Kinetic energy bounds on the density: from Hoffmann-Ostenhof and Sobolev to L¹ ∩ L³

RESULT

Every normalised N-electron wavefunction Ψ with finite kinetic energy T has a density ρ that obeys

T ≥ ½ ∫ |∇√ρ|² d³r ≥ (3/2)(π/2)^(4/3) ‖ρ‖₃.   (1)

Consequently √ρ lies in H¹(ℝ³), and ρ lies in Lᵖ(ℝ³) for every p with 1 ≤ p ≤ 3.

PREMISES AND CONVENTIONS

Hartree atomic units are used: lengths in bohr, energies in hartree. The norm is ‖f‖ₚ = (∫ |f|ᵖ d³r)^(1/p). H¹ is the space of square-integrable functions whose weak gradient is also square-integrable.

The electrons move in three dimensions. Write x = (r, σ) for position and spin, and let ∫dx include the sum over σ. The premises are:

(a) Ψ(x₁, …, x_N) is antisymmetric and normalised, and it has square-integrable weak gradients in all positions.

(b) The density is ρ(r) = N Σ_σ ∫ |Ψ(r, σ, x₂, …, x_N)|² dx₂…dx_N, so that ρ ≥ 0 and ∫ρ d³r = N.

(c) The kinetic energy is T = ½ Σᵢ ∫ |∇ᵢΨ|² dx₁…dx_N. By antisymmetry all N terms are equal. Hence T = ∫ t(r) d³r with

t(r) = (N/2) Σ_σ ∫ |∇₁Ψ(r, σ, x₂, …, x_N)|² dx₂…dx_N.

(d) The sharp Sobolev inequality of Aubin and Talenti is used as a theorem. If f is in L⁶(ℝ³) and ∇f is in L²(ℝ³), then

∫ |∇f|² d³r ≥ 3(π/2)^(4/3) (∫ |f|⁶ d³r)^(1/3).   (2)

For f ≠ 0, equality holds if and only if f(r) = c (1 + |r − r₀|²/b²)^(−1/2) with constants c ≠ 0, b > 0 and r₀. The standard embedding of H¹(ℝ³) in L⁶(ℝ³) makes (2) applicable to every f in H¹.

STEP 1. THE GRADIENT OF THE DENSITY

For a smooth Ψ of compact support, differentiation under the integral gives

∇ρ(r) = 2N Re Σ_σ ∫ Ψ* ∇₁Ψ dx₂…dx_N.   (3)

For a general Ψ, choose smooth, compactly supported Ψₙ that converge to Ψ in H¹. They need not be antisymmetric, because (3) uses the first coordinate alone. By the Cauchy-Schwarz inequality, the densities built from Ψₙ converge to ρ in L¹, and the right-hand sides of (3) converge in L¹ as well. Weak derivatives are preserved under such limits. So (3) holds for Ψ, and ∇ρ is in L¹.

STEP 2. A POINTWISE BOUND

At a point where ∇ρ ≠ 0, let e be the unit vector along ∇ρ. Then |∇ρ| = e·∇ρ. Apply Cauchy-Schwarz to (3) and use |e·∇₁Ψ| ≤ |∇₁Ψ|:

|∇ρ|² ≤ 4N² (Σ_σ ∫ |Ψ|² dx₂…dx_N) (Σ_σ ∫ |∇₁Ψ|² dx₂…dx_N).

The first bracket is ρ/N and the second is 2t/N. Therefore, almost everywhere,

|∇ρ|² ≤ 8 ρ t.   (4)

The inequality also holds where ∇ρ = 0, since its right-hand side is nonnegative.

STEP 3. FROM ρ TO √ρ

The square root has an unbounded slope at zero, so the chain rule is first applied to a regularised root. For ε > 0 set

g_ε = √(ρ + ε²) − ε.

As a function of ρ ≥ 0 this has a continuous derivative bounded by 1/(2ε). The chain rule for weak derivatives gives ∇g_ε = ∇ρ / (2√(ρ + ε²)). With (4),

|∇g_ε|² = |∇ρ|² / (4(ρ + ε²)) ≤ 2t ρ/(ρ + ε²) ≤ 2t.

Integration yields, for every ε,

½ ∫ |∇g_ε|² d³r ≤ T.   (5)

Moreover 0 ≤ g_ε ≤ √ρ, and √ρ is in L² because ∫ρ = N. As ε → 0, g_ε tends to √ρ pointwise, hence also in L² by dominated convergence. By (5) the g_ε are bounded in H¹, so a subsequence converges weakly in H¹. Its limit must be the L² limit √ρ. Thus √ρ is in H¹. The L² norm of the gradient is weakly lower semicontinuous, so (5) passes to the limit:

½ ∫ |∇√ρ|² d³r ≤ T.   (6)

This is the Hoffmann-Ostenhof inequality, the first half of (1). No assumption was made about zeros of ρ.

STEP 4. THE L³ BOUND

Put f = √ρ in (2). Since |f|⁶ = ρ³, the last factor is (∫ρ³ d³r)^(1/3) = ‖ρ‖₃. Multiplication by ½ gives

½ ∫ |∇√ρ|² d³r ≥ C ‖ρ‖₃,   C = (3/2)(π/2)^(4/3).   (7)

Together, (6) and (7) prove (1).

The constant can be checked on f = (1 + r²)^(−1/2), for which equality holds in (2):

∫ |∇f|² d³r = 4π ∫₀^∞ r⁴ (1 + r²)^(−3) dr = 3π²/4,
∫ f⁶ d³r = 4π ∫₀^∞ r² (1 + r²)^(−3) dr = π²/4.

The ratio is (3π²/4)/(π²/4)^(1/3) = 3(π/2)^(4/3), as required.

These equality functions decay as 1/r, so their squares are not integrable over ℝ³. They cannot be the root of a density with finite N. Inequality (7) is therefore strict for every density considered here.

STEP 5. ALL EXPONENTS FROM 1 TO 3

The case p = 1 is the normalisation, and p = 3 follows from (1). For 1 < p < 3 write

ρᵖ = ρ^((3−p)/2) · (ρ³)^((p−1)/2).

The two outer exponents are positive and add up to 1, so Hölder's inequality gives

∫ ρᵖ d³r ≤ N^((3−p)/2) (∫ρ³ d³r)^((p−1)/2) ≤ N^((3−p)/2) (T/C)^(3(p−1)/2).   (8)

The right-hand side is finite, which completes the proof. For p = 5/3 it reads ∫ρ^(5/3) d³r ≤ N^(2/3) T/C.

The upper exponent cannot be raised. Given p > 3, choose a with 3/(2p) < a < 1/2, and put two electrons of opposite spin in the normalised orbital φ proportional to r^(−a) e^(−r).

– Near the origin, |∇φ|² r² behaves as r^(−2a), which is integrable because a < 1/2. The exponential controls large r, so T is finite.
– The density is ρ = 2φ², and ρᵖ r² behaves as r^(2−2ap) near the origin. This is not integrable because 2ap > 3.

So finite kinetic energy alone does not put ρ in Lᵖ for any p > 3.

CONSEQUENCE FOR POTENTIAL ENERGIES

Let v = v₁ + v₂ with v₁ in L^(3/2) and v₂ bounded. Hölder's inequality and (1) give

|∫ vρ d³r| ≤ ‖v₁‖_(3/2) ‖ρ‖₃ + N sup|v₂| ≤ ‖v₁‖_(3/2) T/C + N sup|v₂|.

The potential energy is thus finite for every density of finite kinetic energy. The Coulomb potential −Z/r belongs to this class: cut it at r = 1, and note that the integral of r^(−3/2) over the unit ball is 8π/3.

ILLUSTRATION: THE HOOKE TWO-ELECTRON MODEL AT ω = 1/2

Two electrons in a spin singlet have the Hamiltonian

H = −½∇₁² − ½∇₂² + ½ω²(r₁² + r₂²) + 1/|r₁ − r₂|,   ω = 1/2.

With R = (r₁ + r₂)/2 and s = r₁ − r₂, this separates into

H = [−¼∇_R² + R²/4] + [−∇_s² + s²/16 + 1/s].

The function e^(−R²/2) is an eigenfunction of the first bracket with eigenvalue 3/4. Direct differentiation shows that u(s) = (1 + s/2) e^(−s²/8) is an eigenfunction of the second with eigenvalue 5/4. The product

Ψ = A e^(−R²/2) u(s) = A (1 + s/2) e^(−(r₁² + r₂²)/4)

therefore has energy 2 hartree. It is symmetric in the positions, as the singlet requires.

Kinetic energy. The centre-of-mass part is ¼⟨R²⟩ = 3/8. For the relative part, u′ = (1/2 − s/4 − s²/8) e^(−s²/8), and Gaussian integration gives

∫₀^∞ u² s² ds = 5√π + 8,   ∫₀^∞ u′² s² ds = (13√π + 16)/8.

Hence

T = 3/8 + (13√π + 16) / (8(5√π + 8)).

The first integral also fixes the normalisation: A⁻² = π^(3/2) · 4π(5√π + 8).

Density. Fix r₁ = r and integrate over r₂ with the Gaussian weight e^(−r₂²/2), whose total is (2π)^(3/2). The normalised averages needed are those of s and s². The second is r² + 3. For the first, the angular integration leaves

⟨s⟩ = (1/r) ∫ sgn(y) y² e^(−(y−r)²/2) dy / √(2π),   y from −∞ to ∞.

Shifting y by r and integrating the quadratic term by parts gives

⟨s⟩ = √(2/π) e^(−r²/2) + (r + 1/r) erf(r/√2).

Since (1 + s/2)² = 1 + s + s²/4, the density is

ρ(r) = [√2 / (π(5√π + 8))] e^(−r²/2) [7/4 + r²/4 + √(2/π) e^(−r²/2) + (r + 1/r) erf(r/√2)].

Radial quadrature of this formula supplies the two density functionals in (1):

T = 0.6644 hartree
½ ∫ |∇√ρ|² d³r = 0.6352 hartree
‖ρ‖₃ = 0.1501 bohr⁻²
C ‖ρ‖₃ = 0.4110 hartree

The three energies stand in the order demanded by (1). The gradient term accounts for a fraction 0.956 of T, and the L³ bound for a fraction 0.619.

The gap between the kinetic energy density t(r) and its lower bound |∇ρ|²/(8ρ) from (4) is widest at the centre, where the bound falls to zero while t stays finite, and it nearly closes in the tail. Both curves are for the Hooke singlet at ω = 1/2, plotted against the distance r from the trap centre. The lower curve is also ½|∇√ρ|², the integrand of the gradient term in (1).

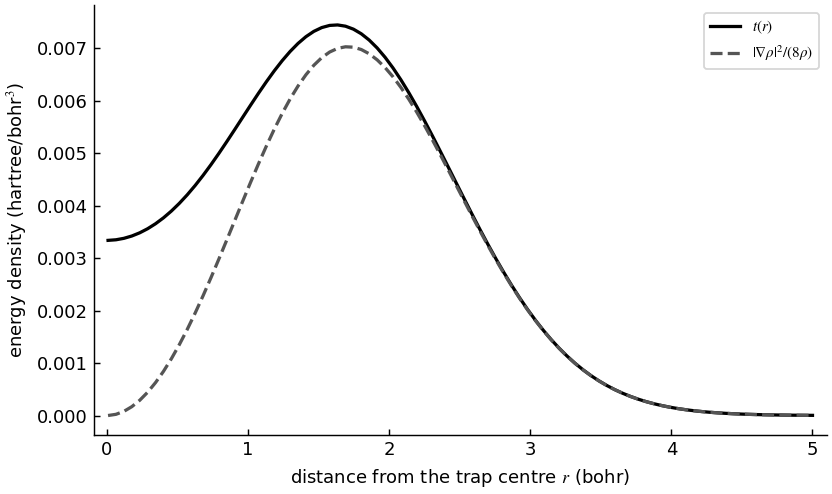

